## Question

I have made-up electro-absorption data for a model of Ge/SiGe quantum wells at 100 K with a narrowed exciton line. A small change of bias moves the line to lower energy. At each photon energy $E_i$ I have the ratio $\alpha_i=\Delta n/\Delta k$ of the changes in refractive index and extinction coefficient. The values were made for this exercise and rounded to two decimals.

| $i$ | $E_i$ (meV) | $\alpha_i$ |
|---|---:|---:|
| 1 | 938 | −0.14 |
| 2 | 934 | 0.61 |
| 3 | 930 | 1.22 |
| 4 | 926 | 1.71 |

Each ratio has an independent Gaussian standard uncertainty of 0.02, rounding included. The photon energies count as exact, and $\Delta k$ is positive in all four cases.

Assuming a Lorentzian line of fixed strength and width, what are its energy and half width? At which photon energy does the chirp vanish, and how do the errors in the ratios carry through?

## Answer

The ratios can be transformed so that the data lie on a straight line. Its slope gives the width, and two of its points give the line energy and the zero-chirp energy.

### 1. From the line to the ratio

Use the time factor $e^{-i\omega t}$ and the complex index $n+ik$, with $k>0$ for absorption. Let $E_0$ be the line energy, $D=E_0-E$ the detuning and $\gamma$ the half width at half maximum. With a fixed real background index $n_b$ and a fixed strength $S>0$, the model is

$$n+ik=n_b+\frac{S}{D-i\gamma}.$$

At fixed photon energy, a shift of the line changes $D$ by the same amount. Differentiation gives

$$\frac{dn}{dD}=-\frac{S(D^2-\gamma^2)}{(D^2+\gamma^2)^2},\qquad
\frac{dk}{dD}=-\frac{2S\gamma D}{(D^2+\gamma^2)^2},$$

and therefore

$$\alpha=\frac{dn}{dk}=\frac{D^2-\gamma^2}{2D\gamma}.$$

This ratio is the chirp parameter. After a uniform length $L$ the field has phase $\phi=n\omega L/c$ and intensity $I\propto e^{-2k\omega L/c}$. Its instantaneous frequency shift is

$$\delta\omega=-\dot\phi=\frac{\alpha}{2}\,\frac{\dot I}{I}.$$

On the low-energy side of the line, $D>0$, the chirp vanishes at $D=\gamma$. For $D\gg\gamma$ the parameter approaches $D/(2\gamma)$.

### 2. Make the problem linear

Put $u=D/\gamma$. The ratio becomes $\alpha=(u-1/u)/2$, or $u^2-2\alpha u-1=0$. The two roots have opposite signs, so the ratio alone does not tell which side of the line was probed.

The sign of $\Delta k$ does. The line moves down, so $dD<0$, and the formula for $dk/dD$ then gives $dk>0$ for $D>0$ and $dk<0$ for $D<0$. Your positive $\Delta k$ selects the positive root:

$$u=\alpha+\sqrt{1+\alpha^2}.$$

With $x=E_1-E$, the definition of $u$ reads

$$u=\frac{E_0-E_1}{\gamma}+\frac{x}{\gamma}.$$

This is a straight line in $x$ with slope $b=1/\gamma$. It reaches $u=0$ at the line energy and $u=1$ at the zero-chirp energy $E_z=E_0-\gamma$.

### 3. Errors of the transformed data

To first order in the data errors,

$$\sigma_u=\frac{du}{d\alpha}\,\sigma_\alpha=\frac{2u^2}{1+u^2}\,\sigma_\alpha .$$

The factor rises with $u$, so equal errors in $\alpha$ become unequal errors in $u$:

| $i$ | $x_i$ (meV) | $u_i$ | $\sigma_{u,i}$ |
|---|---:|---:|---:|
| 1 | 0 | 0.870 | 0.017 |
| 2 | 4 | 1.781 | 0.030 |
| 3 | 8 | 2.797 | 0.035 |
| 4 | 12 | 3.691 | 0.037 |

### 4. Fit the line

Take weights $w_i=1/\sigma_{u,i}^2$, evaluated at the measured ratios and then held fixed. Define

$$W=\sum_i w_i,\quad \bar x=\frac{1}{W}\sum_i w_ix_i,\quad \bar u=\frac{1}{W}\sum_i w_iu_i,\quad Q=\sum_i w_i(x_i-\bar x)^2.$$

Minimising $\sum_i w_i[u_i-\bar u-b(x_i-\bar x)]^2$ over $b$ gives

$$b=\frac{1}{Q}\sum_i w_i(x_i-\bar x)u_i .$$

Here $\bar x$ = 3.24 meV, $\bar u$ = 1.632 and $b$ = 0.2365 meV⁻¹. The parameters follow from

$$\gamma=\frac1b,\qquad E_0=E_1-\bar x+\gamma\bar u,\qquad E_z=E_0-\gamma .$$

### 5. Carry the errors through

Since $\operatorname{var}u_i=1/w_i$, the two fitted quantities have

$$\operatorname{var}\bar u=\frac1W,\qquad \operatorname{var}b=\frac1Q,\qquad
\operatorname{cov}(\bar u,b)=\frac{1}{WQ}\sum_i w_i(x_i-\bar x)=0 .$$

The width therefore has $\sigma_\gamma=\gamma^2/\sqrt Q$.

For the energies, let $x_t$ be the place where the fitted line has height $t$, so that $x_t=\bar x+(t-\bar u)/b$. Its first-order change is

$$\delta x_t=-\gamma\,[\delta\bar u+(x_t-\bar x)\,\delta b],$$

which gives

$$\sigma_{x_t}=\gamma\sqrt{\frac1W+\frac{(x_t-\bar x)^2}{Q}} .$$

Because $E_1$ is exact, this is the uncertainty of $E_0$ for $t=0$ and of $E_z$ for $t=1$.

| Quantity | Estimate (meV) | Standard uncertainty (meV) |
|---|---:|---:|
| Half width $\gamma$ | 4.23 | 0.05 |
| Line energy $E_0$ | 941.66 | 0.10 |
| Zero-chirp energy $E_z$ | 937.43 | 0.06 |

The zero-chirp energy is better determined than the line energy, because $u=1$ lies closer to $\bar u$ than $u=0$ does. Do not combine $\sigma_{E_0}$ and $\sigma_\gamma$ as if they were independent: both estimates contain the same slope error.

The four transformed ratios lie close to a straight line, which falls to $u=1$ at the zero-chirp energy $E_z$ and to $u=0$ at the line energy $E_0$. The plot shows $u$ against photon energy, with the line drawn for the fitted values $\gamma$ = 4.23 meV and $E_0$ = 941.66 meV.

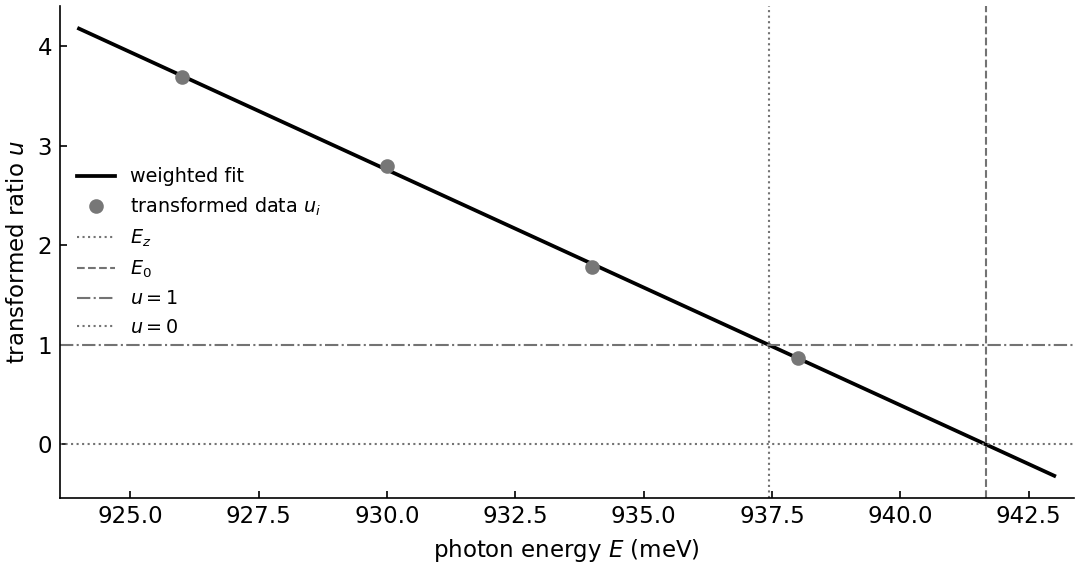

### 6. Does one Lorentzian describe the data?

Four points and two fitted parameters leave two degrees of freedom. The weighted sum of squared residuals is $\chi^2$ = 2.42. For Gaussian errors in the linearised model, the probability of a larger value is $e^{-\chi^2/2}$ = 0.30. At an assumed rejection level of 0.05, the data do not reject the model.

### 7. The finite bias step

Your ratios come from finite changes, whereas the formula uses derivatives. Let the line move by $\delta$ in total, and let $\bar D$ be the detuning from the midpoint of its two positions. Subtracting the two Lorentzians gives

$$\frac{\Delta n}{\Delta k}=\frac{\bar D^2-\gamma^2-\delta^2/4}{2\gamma\bar D}.$$

So the fitted $E_0$ refers to the midpoint, and the derivative formula leaves out the term $-\delta^2/(8\gamma\bar D)$. Its magnitude is largest at the smallest detuning, which belongs to $E_1$. For an assumed shift of 0.5 meV and the fitted parameters it is 0.0020 there, less than a fifth of the standard uncertainty of a ratio.

### 8. What the error means for the chirp

At the zero-chirp point

$$\left.\frac{d\alpha}{dD}\right|_{D=\gamma}=\frac1\gamma .$$

If you set the photon energy to the estimated $E_z$, its uncertainty leaves a chirp parameter with mean zero and standard deviation $\sigma_{E_z}/\gamma$ = 0.015, to first order in the errors. **For this model, the operating point is 937.43 ± 0.06 meV, one half width below the line.**